# Current through a boundary-driven chain with dephasing

## 1. Premises and conventions

**Chain.** Sites $j=1,\dots,N$ with $N\ge 2$ and spacing $a$ hold fermions in one internal state, without interactions:

$$H=-t\sum_{j=1}^{N-1}\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right),\qquad t>0,\qquad \{c_j,c_k^\dagger\}=\delta_{jk},\quad \{c_j,c_k\}=0 .$$

Write $\hat n_j=c_j^\dagger c_j$ and $J=t/\hbar$, so that $J$ is a rate. Time is called $\tau$.

**Master equation.** The state obeys

$$\frac{d\rho}{d\tau}=-\frac{i}{\hbar}[H,\rho]+\sum_\mu\left(L_\mu\rho L_\mu^\dagger-\tfrac12\{L_\mu^\dagger L_\mu,\rho\}\right).$$

**Jump operators.**

- Left bath: $\sqrt{\Gamma n_L}\,c_1^\dagger$ and $\sqrt{\Gamma(1-n_L)}\,c_1$.
- Right bath: $\sqrt{\Gamma n_R}\,c_N^\dagger$ and $\sqrt{\Gamma(1-n_R)}\,c_N$.
- Dephasing on every site: $\sqrt{\gamma}\,\hat n_j$.

Here $\Gamma>0$, $\gamma\ge0$ and $0\le n_L,n_R\le1$. The gain and loss rates at each end add up to $\Gamma$.

**Goal.** Find the stationary particle current $I$, counted positive from left to right, and the mean fillings $n_j=\langle\hat n_j\rangle$.

## 2. Equation of motion for an observable

For an observable $A$ without explicit time dependence, insert the master equation into $d\langle A\rangle/d\tau=\mathrm{Tr}(A\,d\rho/d\tau)$ and permute cyclically under the trace:

$$\frac{d\langle A\rangle}{d\tau}=\frac{i}{\hbar}\langle[H,A]\rangle+\sum_\mu\langle\mathcal D_\mu^\dagger A\rangle,\qquad
\mathcal D_\mu^\dagger A=L_\mu^\dagger A L_\mu-\tfrac12\{L_\mu^\dagger L_\mu,A\}.$$

Expanding the commutators confirms the equivalent form

$$\mathcal D_\mu^\dagger A=\tfrac12\left(L_\mu^\dagger[A,L_\mu]+[L_\mu^\dagger,A]L_\mu\right).\tag{1}$$

Take $A=c_j^\dagger c_k$ and define the two-point matrix $G_{jk}=\langle c_j^\dagger c_k\rangle$. It is Hermitian, $G_{kj}=G_{jk}^*$, and $G_{jj}=n_j$.

### Hopping

Move $c_b$ past $c_j^\dagger$ in the first product and $c_k$ past $c_a^\dagger$ in the second:

$$c_a^\dagger c_b c_j^\dagger c_k=\delta_{bj}c_a^\dagger c_k-c_a^\dagger c_j^\dagger c_b c_k,\qquad
c_j^\dagger c_k c_a^\dagger c_b=\delta_{ak}c_j^\dagger c_b-c_j^\dagger c_a^\dagger c_k c_b .$$

The quartic terms are equal, since exchanging both pairs gives two minus signs. Hence

$$[c_a^\dagger c_b,c_j^\dagger c_k]=\delta_{bj}c_a^\dagger c_k-\delta_{ak}c_j^\dagger c_b .$$

Summing over the neighbour pairs in $H$ gives

$$\left.\frac{dG_{jk}}{d\tau}\right|_{H}=-iJ\left(G_{j-1,k}+G_{j+1,k}-G_{j,k-1}-G_{j,k+1}\right),\tag{2}$$

where an entry with an index outside $1,\dots,N$ is zero.

### Dephasing

For $L=\sqrt\gamma\,\hat n_l$, which is Hermitian, (1) becomes a double commutator:

$$\mathcal D^\dagger A=-\frac{\gamma}{2}[\hat n_l,[\hat n_l,A]].$$

The commutator of $c_a^\dagger c_b$ with $c_j^\dagger c_k$, taken at $a=b=l$, gives $[\hat n_l,c_j^\dagger c_k]=(\delta_{lj}-\delta_{lk})c_j^\dagger c_k$. Therefore

$$\sum_l\mathcal D_l^\dagger\left(c_j^\dagger c_k\right)=-\frac{\gamma}{2}\sum_l(\delta_{lj}-\delta_{lk})^2\,c_j^\dagger c_k=-\gamma(1-\delta_{jk})\,c_j^\dagger c_k .\tag{3}$$

Coherences decay at rate $\gamma$ and fillings are untouched. The jump operator is quadratic in the fermions, yet (3) returns the same two-point operator. No four-point function enters.

### Baths

Take the left bath. The commutators needed in (1) are

$$[c_j^\dagger c_k,c_1]=-\delta_{j1}c_k,\qquad [c_j^\dagger c_k,c_1^\dagger]=\delta_{k1}c_j^\dagger .$$

Loss, $L=c_1$ at unit rate:

$$\mathcal D^\dagger(c_j^\dagger c_k)=\tfrac12\left(-\delta_{j1}c_1^\dagger c_k-\delta_{k1}c_j^\dagger c_1\right)=-\tfrac12(\delta_{j1}+\delta_{k1})c_j^\dagger c_k .$$

Gain, $L=c_1^\dagger$ at unit rate:

$$\mathcal D^\dagger(c_j^\dagger c_k)=\tfrac12\left(\delta_{k1}c_1c_j^\dagger+\delta_{j1}c_kc_1^\dagger\right)=\delta_{j1}\delta_{k1}-\tfrac12(\delta_{j1}+\delta_{k1})c_j^\dagger c_k .$$

Weight loss with $\Gamma(1-n_L)$ and gain with $\Gamma n_L$. The filling $n_L$ drops out of the damping and stays in the source:

$$\left.\frac{dG_{jk}}{d\tau}\right|_{\rm left}=\Gamma n_L\delta_{j1}\delta_{k1}-\frac{\Gamma}{2}(\delta_{j1}+\delta_{k1})G_{jk}.\tag{4}$$

The right bath follows with $1\to N$ and $n_L\to n_R$.

### Closed system

Let $K$ be the matrix with $K_{jk}=1$ for neighbours and zero otherwise. Let $P$ be diagonal with ones at sites $1$ and $N$ and zeros elsewhere, and let $S$ be diagonal with entries $n_L,0,\dots,0,n_R$. Adding (2), (3) and (4):

$$\frac{dG}{d\tau}=-iJ(KG-GK)-\frac{\Gamma}{2}(PG+GP)-\gamma\left(G-\mathrm{diag}\,G\right)+\Gamma S .\tag{5}$$

This is a linear system for $N^2$ numbers.

## 3. The stationary solution is unique

Write (5) as $dG/d\tau=\mathcal M(G)+\Gamma S$. Suppose $\mathcal M(G)=\lambda G$ with $G\neq0$, where $G$ may be any complex matrix. Multiply by $G_{jk}^*$, sum over $j,k$ and take the real part.

The hopping part contributes $-iJ\,\mathrm{Tr}(G^\dagger KG-G^\dagger GK)$. Both traces are real because $K$ is Hermitian, so this part is imaginary and drops out. What remains is

$$\mathrm{Re}\,\lambda\sum_{jk}|G_{jk}|^2=-\sum_{jk}\left[\frac{\Gamma}{2}(P_{jj}+P_{kk})+\gamma(1-\delta_{jk})\right]|G_{jk}|^2\le0 .$$

Suppose $\mathrm{Re}\,\lambda=0$. Then each term on the right vanishes, so row 1 of $G$ is zero. Now look at row $j$ of $\mathcal M(G)=\lambda G$ when rows $j$ and $j-1$ are zero (for $j=1$ there is no row $j-1$). Every term except one is then zero, which leaves $-iJG_{j+1,k}=0$ for all $k$. By induction all rows vanish, against $G\ne0$.

Hence every eigenvalue of $\mathcal M$ has $\mathrm{Re}\,\lambda<0$. Two consequences follow:

- $\mathcal M$ is invertible, so (5) has one stationary solution.
- Every initial $G$ relaxes to it.

Any matrix that satisfies the stationary equations is therefore the answer. The proof used $\Gamma>0$ and $J>0$, and it covers $\gamma=0$.

## 4. Current operator

Set $k=j$ in (2) and use $G_{j+1,j}=G_{j,j+1}^*$:

$$\left.\frac{dn_j}{d\tau}\right|_H=2J\,\mathrm{Im}\,G_{j-1,j}-2J\,\mathrm{Im}\,G_{j,j+1}.$$

This is inflow from the left minus outflow to the right, with the bond current

$$I_{j\to j+1}=2J\,\mathrm{Im}\,G_{j,j+1}.\tag{6}$$

Dephasing does not change $n_j$. In the stationary state the bond current therefore has one value $I$ on all bonds. The end sites add, from (4) and its mirror image,

$$I=\Gamma(n_L-n_1)=\Gamma(n_N-n_R).\tag{7}$$

## 5. Solving the stationary equations

Try a matrix with fillings on the diagonal and one imaginary number on all neighbour bonds:

$$G_{jj}=n_j,\qquad G_{j,j+1}=iy,\qquad G_{j+1,j}=-iy,\qquad G_{jk}=0\ \text{ for } |j-k|\ge2,$$

with real $y$. By (6), $y=I/(2J)$. Go through (5) by distance from the diagonal. The entries below the diagonal follow by Hermitian conjugation.

**Distance 0.** Interior sites are balanced because $y$ is the same on all bonds. The end sites give (7).

**Distance 1.** For the entry $(j,j+1)$ the terms $G_{j-1,j+1}$ and $G_{j,j+2}$ vanish, so

$$0=-iJ(n_{j+1}-n_j)-\left[\gamma+\frac{\Gamma}{2}(\delta_{j,1}+\delta_{j,N-1})\right]iy .$$

Insert $y=I/(2J)$:

$$n_j-n_{j+1}=\frac{I}{2J^2}\left[\gamma+\frac{\Gamma}{2}(\delta_{j,1}+\delta_{j,N-1})\right].\tag{8}$$

**Distance 2.** For the entry $(j,j+2)$ the hopping term is proportional to $G_{j+1,j+2}-G_{j,j+1}=iy-iy=0$, and the damping acts on a zero entry. The equation holds.

**Distance 3 or more.** All entries that occur are zero.

All equations hold once (7) and (8) hold. These fix $I$. Sum (8) over the $N-1$ bonds:

$$n_1-n_N=\frac{I}{2J^2}\left[(N-1)\gamma+\Gamma\right].$$

For $N=2$ both Kronecker symbols fall on the one bond, and the sum is the same. Add the two bath drops $n_L-n_1=I/\Gamma$ and $n_N-n_R=I/\Gamma$ from (7):

$$\boxed{\,I=\frac{n_L-n_R}{\dfrac{2}{\Gamma}+\dfrac{\Gamma}{2J^2}+\dfrac{(N-1)\gamma}{2J^2}}\,,\qquad J=\frac{t}{\hbar}\,}\tag{9}$$

By Section 3 this is the stationary current for every $N\ge2$, $\Gamma>0$ and $\gamma\ge0$.

## 6. Consequences

### Filling profile

From (7) and (8), $n_1=n_L-I/\Gamma$, $n_N=n_R+I/\Gamma$, and for $2\le j\le N-1$

$$n_j=n_L-I\left[\frac1\Gamma+\frac{\Gamma}{4J^2}+\frac{(j-1)\gamma}{2J^2}\right].\tag{10}$$

The profile is linear on sites $2$ to $N-1$. For $N\ge3$ each of the two end bonds has an extra drop $I\Gamma/(4J^2)$, because the bath also damps the coherence on its bond.

The drops are mirror symmetric, so $n_j+n_{N+1-j}=n_L+n_R$, and the mean filling of the chain is $(n_L+n_R)/2$.

### Diffusion for $\gamma>0$

On a bond between interior sites (8) reads $I=(2J^2/\gamma)(n_j-n_{j+1})$. The line density is $n_j/a$, so its gradient on the bond is $(n_{j+1}-n_j)/a^2$. Fick's law, current equals minus $D$ times the density gradient, then holds with

$$D=\frac{2J^2a^2}{\gamma}=\frac{2t^2a^2}{\hbar^2\gamma}.\tag{11}$$

For a long chain (9) gives $NI\to(2J^2/\gamma)(n_L-n_R)$: the current falls as $1/N$.

### Ballistic transport for $\gamma=0$

The length drops out:

$$I=\frac{n_L-n_R}{2/\Gamma+\Gamma/(2J^2)} .$$

The interior profile is flat, and all of the drop sits at the ends.

### Best bath rate

Only the first two terms of the denominator depend on $\Gamma$. Their derivative $-2/\Gamma^2+1/(2J^2)$ vanishes at $\Gamma=2J$, and the second derivative $4/\Gamma^3$ is positive. So $\Gamma=2J$ maximises $|I|$ for every $N$ and $\gamma$, when $n_L\ne n_R$. A weaker bath delivers too few particles. A stronger one damps the end-bond coherence that carries the current.

### Crossover length

For $\gamma>0$ the dephasing term in (9) equals the sum of the other two when the number of bonds is

$$N_\times-1=\frac{1}{\gamma}\left(\frac{4J^2}{\Gamma}+\Gamma\right).\tag{12}$$

### Energy and plane-wave occupation

The neighbour coherences are imaginary, so $\langle H\rangle=-2t\sum_j\mathrm{Re}\,G_{j,j+1}=0$.

For the normalised plane wave $c_q=N^{-1/2}\sum_je^{-iqaj}c_j$,

$$\langle c_q^\dagger c_q\rangle=\frac1N\sum_{jk}e^{iqa(j-k)}G_{jk}
=\frac{n_L+n_R}{2}+\frac{N-1}{N}\,\frac{I}{J}\,\sin qa .\tag{13}$$

The diagonal gives the mean filling. Each bond gives $iy(e^{-iqa}-e^{iqa})=2y\sin qa$, with $2y=I/J$. The band energy $-2t\cos qa$ has group velocity $2Ja\sin qa$, so for $I>0$ the waves moving to the right are the fuller ones.

## 7. A real form for direct solution

Put $G_{jk}=i^{\,k-j}X_{jk}$. The factors of $i$ in (2) cancel, and the stationary form of (5) becomes

$$0=J\left(X_{j-1,k}-X_{j+1,k}+X_{j,k-1}-X_{j,k+1}\right)-\left[\frac\Gamma2(P_{jj}+P_{kk})+\gamma(1-\delta_{jk})\right]X_{jk}+\Gamma S_{jk}.\tag{14}$$

The current is $I=2JX_{12}$. Inverting this real linear system makes no use of the trial matrix of Section 5, so it tests (9) independently.

## 8. Illustration: Li-6 atoms in a lattice with light scattering

**Model.** A neutral Li-6 atom contains 3 protons, 3 neutrons and 3 electrons. This is an odd number of fermions, so the atom is a fermion. Take atoms in one internal state, without interactions, in the lowest band of a one-dimensional lattice and with frozen transverse motion. Each scattered photon is taken to reveal the site of the atom and to leave the atom in the band. The jump operators are then $\sqrt\gamma\,\hat n_j$. The jump rate at site $j$ is $\langle L_j^\dagger L_j\rangle=\gamma n_j$, so $\gamma$ is the scattering rate per atom.

**Hopping.** The lattice potential is $vE_r\sin^2(\pi x/a)$ with $E_r=\pi^2\hbar^2/(2ma^2)$. In plane waves $e^{i\pi(\kappa+2l)x/a}$ with integer $l$, the Hamiltonian divided by $E_r$ has diagonal entries $(\kappa+2l)^2+v/2$ and entries $-v/4$ between neighbouring $l$. Call its lowest eigenvalue $\varepsilon(\kappa)$. The chain has band energy $-2t\cos\pi\kappa$, of width $4t$. The model chain is given the width of the lowest lattice band:

$$t=\frac{E_r}{4}\left[\varepsilon(1)-\varepsilon(0)\right].$$

With mass 6.015 amu, an assumed spacing $a$ of 500 nm and an assumed depth $v$ of 10, diagonalisation with $|l|\le10$ gives $t/E_r$ = 0.0192 and $J$ = 4000 s$^{-1}$.

**Drive.** The chain has $N$ = 40 sites, with target fillings $n_L$ = 0.8 and $n_R$ = 0.2. The assumed bath rate is $\Gamma$ = 3000 s$^{-1}$ and the assumed scattering rate is $\gamma$ = 1000 s$^{-1}$.

**Current.** Equation (9) gives $I$ = 303 atoms per second. The three terms of its denominator have these shares:

| Term | Share in percent |
|---|---|
| $2/\Gamma$ | 33.7 |
| $\Gamma/(2J^2)$ | 4.74 |
| $(N-1)\gamma/(2J^2)$ | 61.6 |

Dephasing supplies more than half of the denominator. By (12) the crossover lies at $N_\times-1$ = 24.3 bonds, fewer than the chain has. Without scattering the same chain would carry 789 atoms per second.

The crossover (12), where the dephasing term in (9) equals the sum of the other two, is seen when the current is plotted against the number of bonds, with $J$ = 4000 s$^{-1}$, $\Gamma$ = 3000 s$^{-1}$, $\gamma$ = 1000 s$^{-1}$, $n_L$ = 0.8 and $n_R$ = 0.2 held fixed. Short chains come close to the ballistic value, and long chains approach the $1/(N-1)$ line of the dephasing term alone. The two limits cross at $N_\times-1$, where the full current is half of the ballistic one.

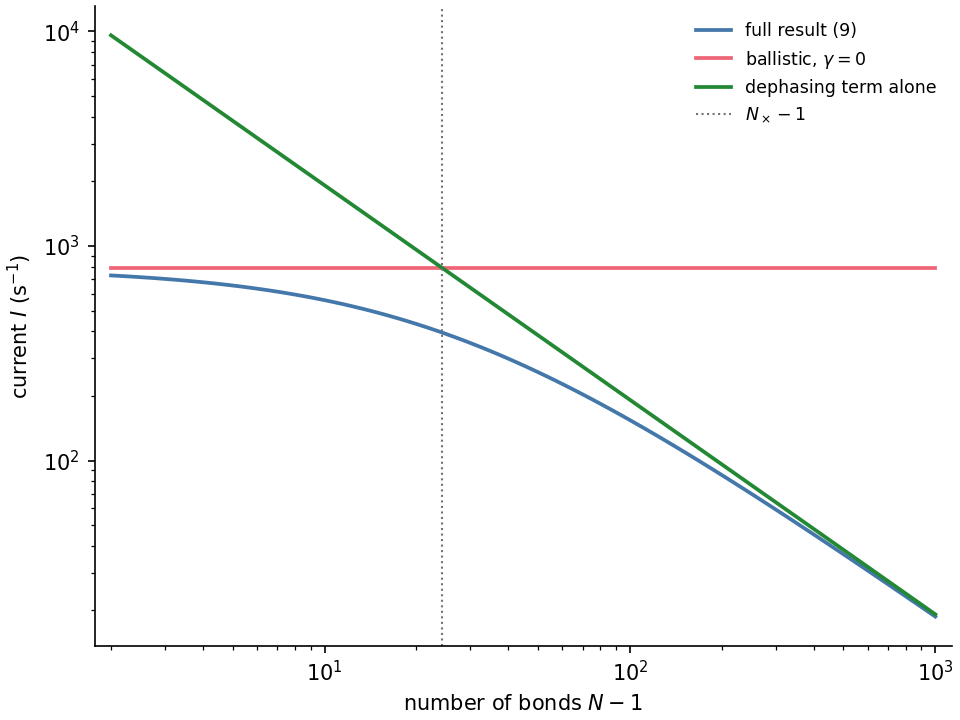

**Profile.** Equations (7) and (10) give

| Site | Mean filling |
|---|---|
| $1$ | 0.6990 |
| $2$ | 0.6753 |
| $N-1$ | 0.3247 |
| $N$ | 0.3010 |

Between interior neighbours the filling drops by 0.00948, and on each end bond by 0.0237.

**Diffusion constant.** Equation (11) gives $D$ = 7.99 × 10⁻⁵ cm$^2$ s$^{-1}$.

**Plane waves.** In (13) the occupation varies around 0.500 with amplitude 0.0739.

**Direct solution.** For four sites with the same rates and fillings, inverting (14) gives $I/J$ = 0.17564, and (9) gives 0.17564.

These numbers belong to the model with the assumed spacing, depth and rates.